\section{Second virial coefficient of quantum hard spheres}

\subsection{Premises and conventions}

Consider identical nonrelativistic particles of mass $m$ in three dimensions, in equilibrium at temperature $T$, with $\beta=1/k_BT$. The particles have no spin, or all occupy the same internal state, so that their spatial wave function is symmetric under exchange for bosons ($\eta=+1$) and antisymmetric for fermions ($\eta=-1$). They interact as hard spheres of diameter $a$: the wave function vanishes when two centres are a distance $a$ or less apart, and the motion is free otherwise. The volume $V$ is taken to infinity at fixed $T$, so that terms due to the walls drop out. We define
\begin{equation}
\lambda=\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{1/2},\qquad
t=\frac{\beta\hbar^2}{m}=\frac{\lambda^2}{2\pi},\qquad
\epsilon=\frac{a}{\lambda}.
\label{eq:scales}
\end{equation}
Here $\lambda$ is the thermal wavelength, and $t$ has the dimension of an area. Low temperature means $\epsilon\ll1$, and high temperature means $\epsilon\gg1$.

Let $z$ be the fugacity and $Z_N$ the canonical partition function of $N$ particles, with $Z_1=V/\lambda^3$. The grand partition function $\Xi=1+zZ_1+z^2Z_2+\dots$ has the logarithm $zZ_1+z^2(Z_2-Z_1^2/2)+\dots$. The pressure follows from $\beta PV=\ln\Xi$ and the number density from $n=z\,\partial(\beta P)/\partial z$:
\begin{equation}
\beta P\lambda^3=z+b_2z^2+\dots,\qquad
n\lambda^3=z+2b_2z^2+\dots,
\label{eq:cluster}
\end{equation}
where the second cluster coefficient is
\begin{equation}
b_2=\lim_{V\to\infty}\frac{\lambda^3}{V}\left(Z_2-\frac12Z_1^2\right).
\label{eq:b2def}
\end{equation}
Inverting the series for the density gives $z=n\lambda^3-2b_2(n\lambda^3)^2+\dots$. Substitution in the series for the pressure yields the second virial coefficient $B_2$:
\begin{equation}
\beta P=n+B_2n^2+\dots,\qquad B_2=-\lambda^3b_2 .
\label{eq:virial}
\end{equation}

\subsection{Direct and exchange parts}

Let $H_2$ be the two-particle Hamiltonian and $\Pi$ the operator that exchanges the particles. The projector on the allowed states is $(1+\eta\Pi)/2$, so that
\begin{equation}
Z_2=\frac12\,\mathrm{Tr}\left[(1+\eta\Pi)\,e^{-\beta H_2}\right],
\end{equation}
with the trace taken over unsymmetrised states. The centre of mass moves freely with mass $2m$ and is unaffected by $\Pi$. Its thermal wavelength is $\lambda/\sqrt2$, and it contributes the factor $2^{3/2}V/\lambda^3$. The relative coordinate $\mathbf r$ carries the reduced mass $m/2$, and $\Pi$ sends $\mathbf r$ to $-\mathbf r$. The relative Hamiltonian is $-(\hbar^2/m)\nabla^2$ in the region $r>a$, and its Boltzmann operator is $e^{t\nabla^2}$. The kernel $G(\mathbf r',\mathbf r;t)$ of this operator obeys the heat equation
\begin{equation}
\partial_tG=\nabla'^2G\quad(r'>a),\qquad G=0\quad(r'=a),
\label{eq:heat}
\end{equation}
and tends to $\delta(\mathbf r'-\mathbf r)$ as $t\to0$. We set $G=0$ when either point lies inside the sphere of radius $a$. Without the interaction the kernel is
\begin{equation}
G_0(\mathbf r',\mathbf r;t)=\frac{1}{(4\pi t)^{3/2}}
\exp\left(-\frac{|\mathbf r'-\mathbf r|^2}{4t}\right),
\label{eq:G0}
\end{equation}
where $(4\pi t)^{3/2}=2^{3/2}\lambda^3$.

Since $G_0(\mathbf r,\mathbf r;t)=2^{-3/2}\lambda^{-3}$, the term $Z_1^2/2$ equals $(\sqrt2\,V/\lambda^3)\int d^3r\,G_0(\mathbf r,\mathbf r;t)$. Equation~\eqref{eq:b2def} therefore becomes
\begin{equation}
b_2=\sqrt2\int d^3r\,
\left[G(\mathbf r,\mathbf r;t)-G_0(\mathbf r,\mathbf r;t)
+\eta\,G(-\mathbf r,\mathbf r;t)\right].
\label{eq:b2G}
\end{equation}
Accordingly $B_2=B_{\rm dir}+B_{\rm ex}$, with a direct part that is the same for both statistics and an exchange part proportional to $\eta$:
\begin{equation}
B_{\rm dir}=\frac12\int d^3r\,f(r),\qquad
f(r)=1-\frac{G(\mathbf r,\mathbf r;t)}{G_0(\mathbf r,\mathbf r;t)},
\label{eq:dir}
\end{equation}
\begin{equation}
B_{\rm ex}=-\eta\sqrt2\,\lambda^3\int d^3r\,G(-\mathbf r,\mathbf r;t).
\label{eq:ex}
\end{equation}
For the ideal gas $G=G_0$, the direct part vanishes, and the exchange integral is $(4\pi t)^{-3/2}\int d^3r\,e^{-r^2/t}=1/8$. Hence
\begin{equation}
b_2^{(0)}=\eta\,2^{-5/2}.
\label{eq:ideal}
\end{equation}

\subsection{Partial waves}

A relative state of angular momentum $l$ has parity $(-1)^l$ and degeneracy $2l+1$. The projector $(1+\eta\Pi)/2$ thus selects even $l$ for bosons and odd $l$ for fermions, a restriction that we mark by a prime on the sum. Subtracting the ideal gas from Eq.~\eqref{eq:b2G} and evaluating the traces with energy eigenstates gives
\begin{equation}
b_2-b_2^{(0)}=2^{3/2}\,{\sum_l}'(2l+1)\,\Delta_l,\qquad
\Delta_l=\sum_\nu\left(e^{-tk_\nu^2}-e^{-tk_{\nu0}^2}\right).
\label{eq:levels}
\end{equation}
Here $\hbar^2k_\nu^2/m$ and $\hbar^2k_{\nu0}^2/m$ are the levels of the partial wave $l$ with and without the hard core. They are made discrete by a wall at $r=L$, and the limit $L\to\infty$ is taken in each partial wave. There are no states of negative energy, because the energy is proportional to $\int|\nabla\psi|^2d^3r$ for a wave function $\psi$ that vanishes on the boundaries.

Let $j_l$ and $y_l$ be the spherical Bessel functions, with $j_0(q)=\sin q/q$ and $y_0(q)=-\cos q/q$. Outside the core the radial function is
\begin{equation}
j_l(kr)\cos\delta_l-y_l(kr)\sin\delta_l
\;\simeq\;\frac{\sin(kr-l\pi/2+\delta_l)}{kr},
\label{eq:radial}
\end{equation}
where the second form holds for $kr\to\infty$ and defines the phase shift $\delta_l(k)$. We choose the branch that is continuous in $k$ and vanishes at $k=0$. The wall imposes $k_\nu L-l\pi/2+\delta_l(k_\nu)=\nu\pi$, and the free levels obey the same condition without $\delta_l$. To leading order in $1/L$, each level is therefore displaced by $-\delta_l/L$, while the spacing of the levels is $\pi/L$. The sum in Eq.~\eqref{eq:levels} turns into an integral:
\begin{equation}
\Delta_l=-\frac1\pi\int_0^\infty dk\,\delta_l\,\frac{d}{dk}e^{-tk^2}
=\frac1\pi\int_0^\infty dk\,\frac{d\delta_l}{dk}\,e^{-tk^2}.
\label{eq:BU}
\end{equation}
The boundary terms of the integration by parts vanish because $\delta_l(0)=0$ and because of the Gaussian factor. Equations~\eqref{eq:levels} and \eqref{eq:BU} are the Beth--Uhlenbeck formula for a pair without bound states.

The radial function vanishes at $r=a$, so that $\tan\delta_l=j_l(q)/y_l(q)$ with $q=ka$. Differentiating this relation and using the Wronskian $j_ly_l'-j_l'y_l=q^{-2}$, we obtain
\begin{equation}
\frac{d\delta_l}{dq}=-\frac{1}{M_l(q)},\qquad
M_l(q)=q^2\left[j_l^2(q)+y_l^2(q)\right].
\label{eq:slope}
\end{equation}
The squared modulus of the spherical Hankel function $j_l+iy_l$ has the finite expansion
\begin{equation}
M_l(q)=\sum_{p=0}^{l}\frac{(l+p)!\,(2p)!}{(l-p)!\,(p!)^2\,4^p}\,q^{-2p}.
\label{eq:modulus}
\end{equation}
Its first three cases are
\begin{equation}
M_0=1,\qquad M_1=1+\frac1{q^2},\qquad M_2=1+\frac3{q^2}+\frac9{q^4}.
\label{eq:M012}
\end{equation}
In particular $\delta_0=-ka$, so the $s$-wave scattering length, defined as the limit of $-\delta_0/k$ for $k\to0$, equals the diameter $a$. With $tk^2=q^2/(2\pi\epsilon^2)$, Eqs.~\eqref{eq:ideal}, \eqref{eq:levels}, \eqref{eq:BU} and \eqref{eq:slope} combine to
\begin{equation}
b_2=\eta\,2^{-5/2}-{\sum_l}'C_l,\qquad
C_l=\frac{2^{3/2}}{\pi}(2l+1)\int_0^\infty
\frac{e^{-q^2/(2\pi\epsilon^2)}}{M_l(q)}\,dq .
\label{eq:Cl}
\end{equation}
No assumption on the size of $\epsilon$ has entered. Every $C_l$ is positive, so the hard core lowers $b_2$ and raises $B_2$ relative to the ideal quantum gas at each temperature.

\subsection{Low temperature}

For $\epsilon\ll1$ the Gaussian in Eq.~\eqref{eq:Cl} confines $q$ to values of order $\epsilon$. An expansion in $q$ then calls for the moments
\begin{equation}
\frac{2^{3/2}}{\pi}\int_0^\infty q^{2p}e^{-q^2/(2\pi\epsilon^2)}dq
=2\,(2p-1)!!\;\pi^p\epsilon^{2p+1},
\label{eq:moments}
\end{equation}
which follow from $\Gamma(p+\frac12)=(2p-1)!!\sqrt\pi/2^p$, with $(-1)!!=1$.

We first bound the higher partial waves. All terms of Eq.~\eqref{eq:modulus} are positive, and the last one is $[(2l-1)!!]^2q^{-2l}$. Keeping this term alone gives an upper bound on $1/M_l$, and Eq.~\eqref{eq:moments} converts it to
\begin{equation}
0<C_l\le U_l=\frac{2\,(2l+1)\,\pi^l}{(2l-1)!!}\,\epsilon^{2l+1}.
\label{eq:Ul}
\end{equation}
The ratio $U_{l+1}/U_l=(2l+3)\pi\epsilon^2/(2l+1)^2$ tends to zero with increasing $l$, so the sum in Eq.~\eqref{eq:Cl} converges for every $\epsilon$. For $l\ge1$ the ratio is less than $\pi\epsilon^2$, and comparison with a geometric series gives
\begin{equation}
\sum_{l\ge l_0}C_l\le\frac{U_{l_0}}{1-\pi\epsilon^2}
\qquad(l_0\ge1,\ \pi\epsilon^2<1).
\label{eq:tail}
\end{equation}
The partial waves from $l_0$ upward therefore contribute at order $\epsilon^{2l_0+1}$.

For bosons the sum begins with the $s$ wave. Since $M_0=1$, Eq.~\eqref{eq:moments} gives $C_0=2\epsilon$ without remainder. For the $d$ wave, Eq.~\eqref{eq:M012} gives
\begin{equation}
\frac1{M_2}=\frac{q^4}{9}-\frac{q^6\,(3+q^2)}{9\,(9+3q^2+q^4)} ,
\end{equation}
and the subtracted term lies between $0$ and $q^6/27$. The moments with $p=2$ and $p=3$ then show that $C_2$ falls short of $(10\pi^2/3)\epsilon^5$ by at most $(50\pi^3/9)\epsilon^7$. By Eq.~\eqref{eq:tail}, the waves with $l\ge4$ are of order $\epsilon^9$. The result for spinless bosons is
\begin{equation}
b_2=2^{-5/2}-2\,\frac a\lambda-\frac{10\pi^2}{3}\left(\frac a\lambda\right)^5
+O\!\left(\frac{a^7}{\lambda^7}\right).
\label{eq:bose}
\end{equation}

For fermions the $s$ wave is excluded, and the sum begins with the $p$ wave, for which
\begin{equation}
\frac1{M_1}=q^2-q^4+\frac{q^6}{1+q^2}.
\end{equation}
With the weight $2l+1=3$, the first two terms give $6\pi\epsilon^3-18\pi^2\epsilon^5$, and the third gives a positive remainder of at most $90\pi^3\epsilon^7$. The waves with $l\ge3$ are also of order $\epsilon^7$. The result for spinless fermions is
\begin{equation}
b_2=-2^{-5/2}-6\pi\left(\frac a\lambda\right)^3+18\pi^2\left(\frac a\lambda\right)^5
+O\!\left(\frac{a^7}{\lambda^7}\right).
\label{eq:fermi}
\end{equation}
By Eq.~\eqref{eq:virial}, the leading interaction term of $B_2$ is $2a\lambda^2$ for bosons and $6\pi a^3$ for fermions. As $T\to0$ the first grows as $1/T$, while the second is independent of temperature.

\subsection{High temperature: the direct part}

For $\epsilon\gg1$ we return to Eqs.~\eqref{eq:dir} and \eqref{eq:ex} and enclose $G$ between explicit functions. The tool is the comparison principle for the heat equation. Let $u$ and $w$ vanish at infinity and satisfy $(\partial_t-\nabla'^2)u=0$ and $(\partial_t-\nabla'^2)w\le0$ in a region. If $w\le u$ initially and on the boundary of the region, then $w\le u$ throughout the region at all later $t$.

Applied to $G$, the principle gives $G\ge0$. For a fixed source point $\mathbf r$ outside the sphere, the difference
\begin{equation}
u(\mathbf r',t)=G_0(\mathbf r',\mathbf r;t)-G(\mathbf r',\mathbf r;t)
\end{equation}
solves the heat equation for $r'>a$, vanishes initially, and equals the positive function $G_0$ on the sphere. Hence $u\ge0$, that is,
\begin{equation}
0\le G\le G_0 .
\label{eq:order}
\end{equation}
The function in Eq.~\eqref{eq:dir} is $f=(4\pi t)^{3/2}u(\mathbf r,t)$ for $r>a$, and $f=1$ for $r<a$. Introduce the distance $x$ from the surface, its scaled value $\xi$, and a small parameter $\sigma$:
\begin{equation}
x=r-a,\qquad \xi=\frac{x}{\sqrt t},\qquad
\sigma=\frac{\sqrt t}{a}=\frac{\lambda}{\sqrt{2\pi}\,a}.
\end{equation}
With $r=a(1+\sigma\xi)$, separating the interior of the sphere from its exterior in Eq.~\eqref{eq:dir} gives
\begin{equation}
B_{\rm dir}=\frac{2\pi a^3}{3}
\left[1+3\sigma\int_0^\infty(1+\sigma\xi)^2f\,d\xi\right].
\label{eq:layer}
\end{equation}

\paragraph{Upper bound.}
The plane tangent to the sphere at the point nearest to $\mathbf r$ bounds a half-space that contains $\mathbf r$ and lies outside the sphere. The kernel of this half-space that vanishes on the plane is $G_0(\mathbf r',\mathbf r;t)-G_0(\mathbf r',\mathbf r_m;t)$, where the mirror image $\mathbf r_m$ lies at the distance $2x$ from $\mathbf r$. Within the half-space $G$ has the same initial values, and on the plane it is nonnegative, so $G$ is at least as large as this kernel. Setting $\mathbf r'=\mathbf r$ gives
\begin{equation}
f\le e^{-x^2/t}=e^{-\xi^2}.
\label{eq:fupper}
\end{equation}
Since $\int_0^\infty(1+\sigma\xi)^2e^{-\xi^2}d\xi=\sqrt\pi/2+\sigma+\sqrt\pi\,\sigma^2/4$, Eq.~\eqref{eq:layer} yields $B_{\rm dir}\le B_+$, where
\begin{equation}
B_+=\frac{2\pi a^3}{3}
\left[1+\frac{3\sqrt\pi}{2}\,\sigma+3\sigma^2+\frac{3\sqrt\pi}{4}\,\sigma^3\right].
\label{eq:Bplus}
\end{equation}

\paragraph{Lower bound.}
Let $s=r^2/a^2$, which exceeds $1$, and let $\rho=|\mathbf r'-\mathbf r/s|$ be the distance of $\mathbf r'$ from the inverse point $\mathbf r/s$, which lies inside the sphere. For $\mathbf r'$ on the sphere, at an angle $\theta$ to $\mathbf r$,
\begin{equation}
s\rho^2=r^2+a^2-2ar\cos\theta=|\mathbf r'-\mathbf r|^2 .
\label{eq:inverse}
\end{equation}
For all $r'\ge a$ we have $\rho\ge a-a^2/r$, and therefore $s\rho^2\ge x^2$. Consider the trial function
\begin{equation}
w(\mathbf r',t)=\frac{1}{(4\pi t)^{3/2}}
\left(1+\frac{6t}{x^2}\right)^{-3(s-1)/2}
\exp\left(-\frac{s\rho^2}{4t}\right).
\label{eq:trial}
\end{equation}
Outside the sphere it vanishes as $t\to0$, and it vanishes at infinity. Its middle factor does not exceed $1$, so Eq.~\eqref{eq:inverse} shows that $w\le G_0=u$ on the sphere. With $\nabla'^2w=\partial_\rho^2w+(2/\rho)\,\partial_\rho w$, differentiation gives
\begin{equation}
\frac{(\partial_t-\nabla'^2)w}{w}
=(s-1)\left[\frac{3}{2t}-\frac{s\rho^2}{4t^2}-\frac{9}{x^2+6t}\right].
\end{equation}
The bracket is largest when $s\rho^2=x^2$, where it takes the negative value $-x^4/[4t^2(x^2+6t)]$. The conditions of the comparison principle are thus met, and $w\le u$.

At $\mathbf r'=\mathbf r$ we have $s\rho^2=(r^2-a^2)^2/a^2=4t\,\xi^2(1+\sigma\xi/2)^2$, while $s-1=\sigma\xi(2+\sigma\xi)$. The inequality $w\le u$ then reads
\begin{equation}
f\ge e^{-\xi^2-\sigma Y(\xi,\sigma)},
\label{eq:flower}
\end{equation}
with the positive function
\begin{equation}
Y(\xi,\sigma)=\frac32\,\xi\,(2+\sigma\xi)\ln\left(1+\frac6{\xi^2}\right)
+\xi^3\left(1+\frac{\sigma\xi}{4}\right).
\end{equation}

\paragraph{Distance between the bounds.}
Because $1-e^{-\sigma Y}\le\sigma Y$, Eqs.~\eqref{eq:fupper} and \eqref{eq:flower} imply $0\le e^{-\xi^2}-f\le\sigma Ye^{-\xi^2}$. Both $Y$ and $(1+\sigma\xi)^2$ increase with $\sigma$, so for $\sigma\le1$ they are bounded by their values at $\sigma=1$. Equation~\eqref{eq:layer} then gives
\begin{equation}
0\le B_+-B_{\rm dir}\le\frac{2\pi a^3}{3}\,K\sigma^2,\qquad
K=3\int_0^\infty(1+\xi)^2\,Y(\xi,1)\,e^{-\xi^2}d\xi .
\label{eq:gap}
\end{equation}
The constant $K$ is finite, since $Y$ tends to zero as $\xi\to0$ and grows as a power of $\xi$ at infinity. Consequently the terms of order $1$ and $\sigma$ in Eq.~\eqref{eq:Bplus} are those of $B_{\rm dir}$ itself, and the remainder is of order $\sigma^2$. The term of first order in the bracket is $3\sqrt\pi\,\sigma/2=3\lambda/(2\sqrt2\,a)$.

\subsection{High temperature: the exchange part and the total}

The integrand of Eq.~\eqref{eq:ex} vanishes for $r<a$. For $r>a$, Eq.~\eqref{eq:order} places it between zero and $G_0(-\mathbf r,\mathbf r;t)=(4\pi t)^{-3/2}e^{-r^2/t}$. Thus $B_{\rm ex}$ is nonpositive for bosons and nonnegative for fermions, and an integration by parts gives
\begin{equation}
|B_{\rm ex}|\le2\pi\int_a^\infty r^2e^{-r^2/t}\,dr
=\pi a\,t\,e^{-a^2/t}+\pi t\int_a^\infty e^{-r^2/t}\,dr .
\end{equation}
Inserting the factor $r/a\ge1$ in the last integral bounds it by $(t/2a)\,e^{-a^2/t}$. With $t=\lambda^2/2\pi$ this gives, at every temperature,
\begin{equation}
|B_{\rm ex}|\le\frac{a\lambda^2}{2}\left(1+\frac{\lambda^2}{4\pi a^2}\right)
\exp\left(-\frac{2\pi a^2}{\lambda^2}\right).
\label{eq:exbound}
\end{equation}
The exponent is proportional to $-T$, so the exchange part falls faster than any power of $\lambda/a$ as the temperature rises. Combining Eqs.~\eqref{eq:Bplus}, \eqref{eq:gap} and \eqref{eq:exbound}, we obtain for $\lambda\ll a$
\begin{equation}
B_2=\frac{2\pi a^3}{3}\left[1+\frac{3}{2\sqrt2}\,\frac\lambda a
+O\!\left(\frac{\lambda^2}{a^2}\right)\right]
\label{eq:high}
\end{equation}
for bosons and fermions alike. The coefficients of the two statistics differ by $2|B_{\rm ex}|$, which is exponentially small. The limit $\lambda\to0$ is the classical value $2\pi a^3/3$, which comes from the interior of the sphere in Eq.~\eqref{eq:dir}. The first correction comes from the layer of thickness of order $\lambda$ outside the sphere in which the boundary condition suppresses $G$. To this order, Eq.~\eqref{eq:high} equals the classical coefficient of spheres of diameter $a+\lambda/(2\sqrt2)$.

Where does the high-temperature behaviour give way to the low-temperature one? The figure shows $B_2$ in units of its classical value against $\lambda/a$, evaluated numerically from Eq.~\eqref{eq:Cl} with the partial waves $l\le12$, together with Eq.~\eqref{eq:high} and the first two terms of Eqs.~\eqref{eq:bose} and \eqref{eq:fermi}. For $\lambda$ of order $a$ or less the two statistics nearly coincide and approach Eq.~\eqref{eq:high} from above, whereas at a wavelength of a few diameters they separate and join their low-temperature forms, the fermion coefficient rising steadily and the boson coefficient passing through a maximum.

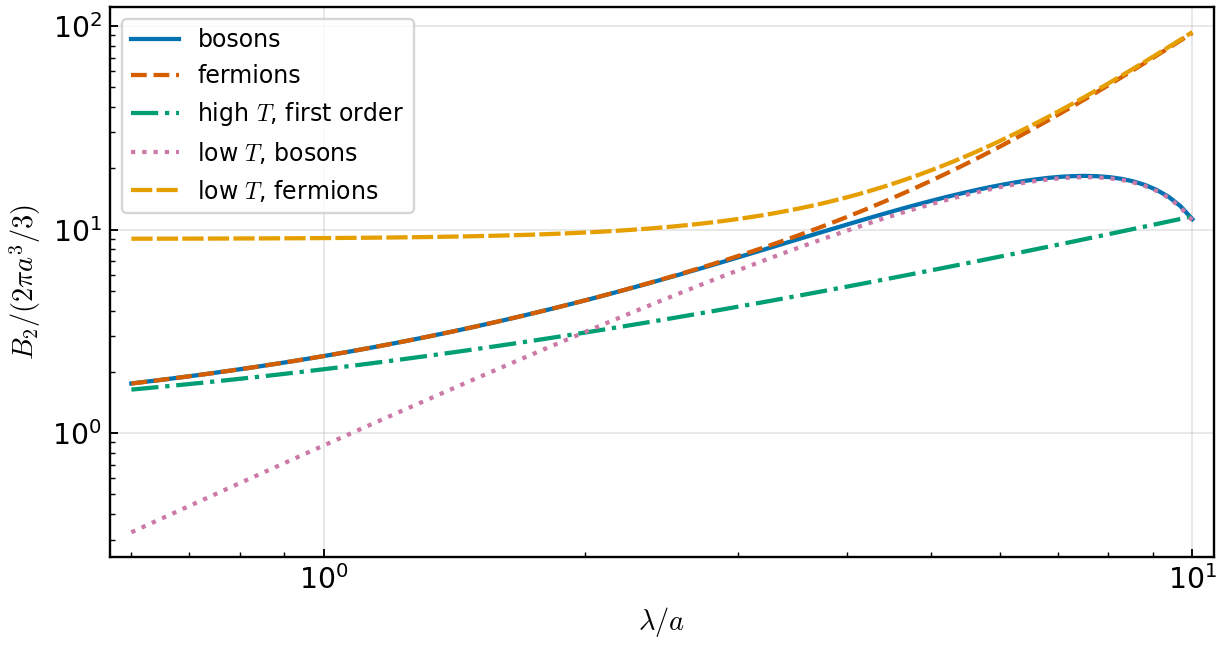

\subsection{Numerical illustration}

We model $^{87}$Rb atoms of mass $m=86.909$~u, all in one internal state, as bosonic hard spheres. The assumed diameter, equal to the scattering length of the model, is $a=100\,a_0=5.29$~nm, where $a_0$ is the Bohr radius. The numbers that follow are those of this model. At $T=1\,\mu\mathrm{K}$, Eq.~\eqref{eq:scales} gives $\lambda=187$~nm and $\epsilon=0.0283$, so the low-temperature result \eqref{eq:bose} applies.

The ideal-gas term is $2^{-5/2}=0.1768$, and the $s$ wave subtracts $2\epsilon=0.0565$, which is $32$ per cent of it. The $d$-wave term of Eq.~\eqref{eq:bose} is $(10\pi^2/3)\epsilon^5=5.93 \times 10^{-7}$, and numerical integration of Eq.~\eqref{eq:Cl} gives $C_2=5.90 \times 10^{-7}$. By Eq.~\eqref{eq:tail}, all higher partial waves together contribute at most $1.9 \times 10^{-13}$. Hence
\begin{equation}
b_2=0.120,\qquad B_2=-\lambda^3b_2=-7.90 \times 10^{5}\ \mathrm{nm}^3 ,
\end{equation}
whereas the classical coefficient of the same spheres is $2\pi a^3/3=310\ \mathrm{nm}^3$.

At a density $n=10^{13}\ \mathrm{cm}^{-3}$, where $n\lambda^3=0.066$, the term $B_2n^2$ of Eq.~\eqref{eq:virial} lowers the pressure by $0.79$ per cent of $nk_BT$. The reduction occurs because the Bose term in Eq.~\eqref{eq:bose} outweighs the repulsion at this temperature. The Bose term and the $s$-wave term cancel at $\epsilon=2^{-7/2}$, which corresponds to the temperature
\begin{equation}
T_0=\frac{\pi\hbar^2}{64\,mk_Ba^2}=9.8\,\mu\mathrm{K}.
\end{equation}